Loss of an L-section with finite component Q: margin comments

An L-section matches a resistance R₁ to a higher resistance R₂ at the angular frequency ω. It consists of one inductor and one capacitor, with unloaded quality factors Q_L and Q_C. With Q = √(R₂/R₁ − 1), the fraction of power lost is

s = Q (1/Q_L + 1/Q_C),

to first order in Q/Q_L and Q/Q_C. Phasors are rms values with time dependence exp(+jωt), so a current I in a resistance r dissipates r|I|².

PREMISES

[1] "The section has Q = √(R₂/R₁ − 1)."

The shunt branch lies across R₂. The series branch connects that node to R₁. Take both branches lossless at first, with shunt susceptance B and series reactance X. Seen from the series branch, R₂ and jB in parallel have the impedance

1/(1/R₂ + jB) = R₂/(1 + jBR₂) = R₂(1 − jBR₂)/(1 + B²R₂²).

Write Q for BR₂. A match requires the real part to equal R₁, so 1 + Q² = R₂/R₁, which is the stated Q. The imaginary part is then −QR₁, and the series branch must cancel it. Hence

X = QR₁, B = Q/R₂.

The same number Q is thus the series reactance measured in units of R₁ and the shunt susceptance measured in units of 1/R₂. This is why both components enter the loss with the same factor.

[2] "Each component has an unloaded quality factor."

For a branch with impedance r + jX the quality factor is |X|/r. For a branch with admittance g + jB it is |B|/g. The two definitions agree for one and the same branch, because 1/(r + jX) = (r − jX)/(r² + X²), and the ratio of imaginary to real part keeps its magnitude.

Let the inductor be the series branch and the capacitor the shunt branch. Their loss elements are

r = X/Q_L = aR₁ with a = Q/Q_L,
g = B/Q_C = b/R₂ with b = Q/Q_C.

So s = a + b. X and B keep the values of [1] when the losses are added. With these values of X and B, the loss ratios and the gain depend on a, b and Q alone.

[3] "The capacitor loss may also be given as a series resistance."

Let the capacitor have the reactance −1/B and the series resistance 1/(BQ_C). Its admittance is

B/(1/Q_C − j) = B(1/Q_C + j)/(1 + 1/Q_C²).

Compared with [2], conductance and susceptance are both divided by 1 + 1/Q_C². The change is of second order in 1/Q_C, so the first-order loss stays the same. This form of the model needs Q_C ≫ 1 besides Q_C ≫ Q. For Q ≥ 1 the second condition contains the first.

ROUTE ONE: ADD UP THE DISSIPATION

[4] "The series resistor carries the load current, transformed."

Put the load at R₂ and let V be the voltage across it. The load takes P_load = |V|²/R₂. The capacitor loss takes g|V|² = b|V|²/R₂, which is b P_load.

The current in the series branch feeds the load, the loss conductance and the susceptance together:

I = (V/R₂)(1 + b + jQ).

The series resistance therefore dissipates

r|I|² = aR₁ (|V|²/R₂²) [(1 + b)² + Q²].

Divide by P_load and use R₁/R₂ = 1/(1 + Q²):

r|I|²/P_load = a [(1 + b)² + Q²]/(1 + Q²) = a + ab(2 + b)/(1 + Q²).

The sum of both dissipations, relative to the load power, is

ρ = P_diss/P_load = a + b + ab(2 + b)/(1 + Q²).

No term has been dropped so far.

[5] "Use the currents of the lossless network."

This instruction amounts to setting b = 0 in the formula for I. The lossless current gives |I|²R₁ = P_load, and the series loss becomes a P_load. The full result of [4] shows what the replacement costs: the term ab(2 + b)/(1 + Q²), which contains the product of two small quantities. A loss resistance is itself of first order, so a first-order error in the current that flows through it changes the loss in second order.

If the capacitor is lossless, b = 0 and the replacement costs nothing. Then P_diss/P_load = Q/Q_L for any value of Q/Q_L.

[6] "The fractional loss is s."

The fraction of the power entering the section that is dissipated in it is

Λ = P_diss/(P_load + P_diss) = ρ/(1 + ρ).

Since ρ = s plus second-order terms, and ρ/(1 + ρ) = ρ − ρ² + …, the first-order result is

Λ = s = Q (1/Q_L + 1/Q_C).

This completes the first route. The choice of denominator matters from second order on: relative to the load power the loss is ρ, relative to the input power it is ρ/(1 + ρ). The efficiency is η = 1 − Λ = 1/(1 + ρ).

[7] "The direction of power flow does not matter."

Put the load at R₁ instead and let I be its current. The series resistance now dissipates aR₁|I|², which is a P_load. The voltage across the shunt branch is V = IR₁(1 + a + jQ), so the capacitor loss is

g|V|² = (b/R₂) R₁²|I|² [(1 + a)² + Q²] = P_load b [(1 + a)² + Q²]/(1 + Q²).

The sum is ρ′ = a + b + ab(2 + a)/(1 + Q²). It has the same first-order part as ρ. The two directions differ in the third-order term alone, ab² against a²b, each divided by 1 + Q².

ROUTE TWO: COMPARE THE LOAD POWER WITH THE AVAILABLE POWER

[8] "Solve the complete circuit, source included."

This route computes no dissipation. A source of open-circuit voltage E and internal resistance R₁ drives the series branch, and the load is R₂. Write Z = R₁(a + jQ) for the series branch and Y = (b + jQ)/R₂ for the shunt branch. The voltage divider gives the load voltage

V = E/[1 + (R₁ + Z)(Y + 1/R₂)].

The source can deliver at most |E|²/(4R₁). The ratio of load power to this available power is the transducer gain

G = (|V|²/R₂)/(|E|²/(4R₁)) = (4R₁/R₂)/|1 + (R₁ + Z)(Y + 1/R₂)|².

[9] "The denominator simplifies."

Insert the branches and use R₁/R₂ = 1/(1 + Q²):

1 + (R₁ + Z)(Y + 1/R₂) = 1 + (1 + a + jQ)(1 + b + jQ)/(1 + Q²) = N/(1 + Q²),

N = 1 + Q² + (1 + a)(1 + b) − Q² + jQ(2 + a + b).

The two Q² cancel. With s = a + b the remainder is

N = (2 + s)(1 + jQ) + ab.

The gain becomes G = 4(1 + Q²)/|N|², and its reciprocal is

1/G = (1 + s/2)² + ab(4 + 2s + ab)/[4(1 + Q²)].

For a = b = 0 this gives G = 1, the lossless match.

[10] "To first order the gain is 1 − s."

The second term of 1/G contains the product ab and is of second order. The first term is 1 + s + s²/4. Hence 1/G = 1 + s to first order, and

1 − G = s = Q (1/Q_L + 1/Q_C).

This completes the second route. One order further, the expansion reads

1 − G = s − (3/4)s² + ab/(1 + Q²) + … .

[11] "A resonant loop has loaded quality factor Q/2, so the loss should be Q/(2Q_L)."

The first half of the sentence holds for the loop on the low-resistance side: it contains the source R₁ and the transformed load R₁, and QR₁/(2R₁) = Q/2. The second half confuses amplitude with power. For a lossless capacitor the loop resistance rises from 2R₁ to 2R₁ + aR₁, so the current falls by the factor 1/(1 + a/2). The amplitude loses a/2 to first order. The power goes with the square and loses a = Q/Q_L. The formula of [9] gives the same 1/(1 + a/2)² at b = 0.

[12] "Drive the section from the other end."

Let the source have internal resistance R₂ and the load be R₁. The load current is

I = (E/R₂)/[1 + (R₁ + Z)(Y + 1/R₂)],

and the available power is |E|²/(4R₂). The ratio R₁|I|²/(|E|²/(4R₂)) is again (4R₁/R₂)/|1 + (R₁ + Z)(Y + 1/R₂)|². The transducer gain is the same in both directions to all orders, whereas ρ and ρ′ of route one differ in third order.

WHY THE TWO ROUTES MEET

[13] "Loss also spoils the match."

Route one refers the loss to the power that enters the section, route two to the power that the source could deliver. The two differ by reflection. With the source at R₁, the input impedance divided by R₁ is

z = a + jQ + (1 + Q²)/(1 + b + jQ),

and the reflection coefficient Γ = (z − 1)/(z + 1) becomes

Γ = [a(1 + jQ) − b(1 − jQ) + ab]/[(2 + s)(1 + jQ) + ab].

The numerator is of first order, so the reflected fraction |Γ|² is of second order. The power entering is the available power times 1 − |Γ|², which gives G = η(1 − |Γ|²). Therefore 1 − G and Λ share their first-order term.

[14] "Retuning the reactances would restore the lost first-order power."

It would not. Change X or B by a relative amount d of the order of a and b. In route one the loss elements change by a relative amount of order d, so the dissipated fraction changes by products such as ad. In route two the lossless section has

G = 1/(1 + Q²d²/4).

This is 1 at d = 0, the largest value a passive section permits. The derivative of G with respect to d vanishes there, and at fixed Q what remains is of the order of d², ad and bd. At fixed Q, retuning of this size therefore leaves the first-order loss s unchanged. For the detuning term to be negligible beside s, Q²d²/4 must be much smaller than s.

[15] "The first-order formula errs on a known side."

From [9], since 1 + Q² ≥ 1,

1/G ≤ (1 + s/2)² + ab(4 + 2s + ab)/4 = (1 + s/2 + ab/2)².

The product of two positive numbers with sum s obeys ab ≤ s²/4, so 1/G ≤ (1 + s/2 + s²/8)². The bracket holds the first three terms of the series of exp(s/2), whose other terms are positive for s > 0. Hence

G > exp(−s) > 1 − s.

The transducer loss is smaller than s for every positive a, b and every Q. Because η ≥ G by [13], the dissipated fraction Λ is smaller than s as well.

[16] "The inductor may be the shunt element."

With a series capacitor and a shunt inductor, X and B both change sign, which replaces jQ by −jQ throughout. All squared magnitudes stay the same. The quantity a then belongs to the capacitor and b to the inductor: a = Q/Q_C and b = Q/Q_L. The sum s does not change. At first order the two arrangements lose the same power.

NUMBERS FOR A SPIRAL INDUCTOR

[17] "Match 5 Ω to 50 Ω at 2.4 GHz with Q_L = 10."

The model has a series spiral on a CMOS chip with the given Q_L and a shunt capacitor with an assumed Q_C of 50. The steps of [1] and [2] give

Q = 3
series reactance X = 15 Ω, inductance X/ω = 0.995 nH
shunt capacitance B/ω = 3.98 pF
series loss resistance r = 1.50 Ω
shunt loss resistance 1/g = 833 Ω
a = 0.300, b = 0.0600

The frequency sets the inductance and the capacitance. At fixed Q_L and Q_C it does not enter the loss.

[18] "The loss is then s."

Here Q_L/Q is 3.33, so the premise Q_L ≫ Q is poorly met, and the formulas without truncation are needed. With the load at R₂ the model gives

first-order fraction s: 0.360
dissipated power over load power, ρ: 0.364
dissipated power over input power, Λ: 0.267
reflected fraction |Γ|²: 0.0221
transducer loss 1 − G: 0.283

The first-order fraction exceeds the transducer loss by 0.0771, in agreement with the inequality of [15]. It lies much closer to ρ, because ρ and s differ by the product term of [4] alone. For this section η = 1/(1 + s) is thus a better estimate than η = 1 − s: the two give 0.735 and 0.640, and the value without truncation is 0.733. In decibels the transducer loss is 1.44 dB.

The inductor accounts for the share a/s = Q_C/(Q_L + Q_C) of the first-order loss, here 0.833.

[19] "Better components bring the formula into its range."

Raise both quality factors of the model tenfold, to assumed values of 100 and 500. Then s is 0.0360 and the transducer loss is 0.0351. The excess of s over the transducer loss drops to 9.32 × 10⁻⁴, which is smaller by a factor of 82.7. A purely quadratic remainder would drop by 10². The difference comes from the third and higher orders in the case of [18].

The plot below shows s, the transducer loss 1 − G and the dissipated fraction Λ as both quality factors rise together, with Q_C/Q_L held at 5 and the resistances at 5 Ω and 50 Ω. The first-order loss s lies above the other two throughout, and the three curves draw together as Q_L grows.

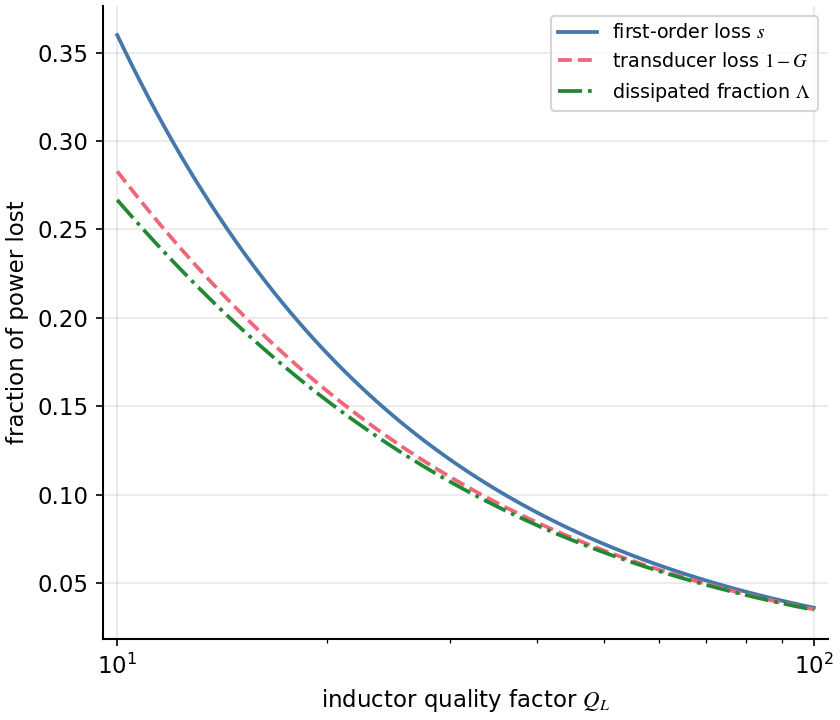

WHAT EACH ROUTE ASSUMES

[20] Common to both routes.

The circuit is linear and in steady state at a single frequency. Each component is a lumped branch, without coupling to the other, and is described by its reactance and its quality factor at that frequency. The load resistance is real and has the value for which the section was designed. The last step of each route takes a = Q/Q_L and b = Q/Q_C small compared with 1. No condition on the size of Q itself is added, since Q enters the remainders through 1/(1+ Q²) ≤ 1.

[21] Route one alone.

It assumes conservation of power, in the form that input power equals load power plus dissipated power. It needs the load but not the source: the internal impedance of the source cancels from every ratio. Its result is therefore the dissipated fraction of the power that enters the section, whether or not the source is matched. It does not tell how much power enters.

[22] Route two alone.

It assumes a source whose internal resistance is real and equal to the design value at its port, and it refers the load power to the available power of that source. It needs no account of where the power goes. Its result contains dissipation and reflection together. That it equals the result of route one at first order rests on [13]: the reflected fraction begins at second order.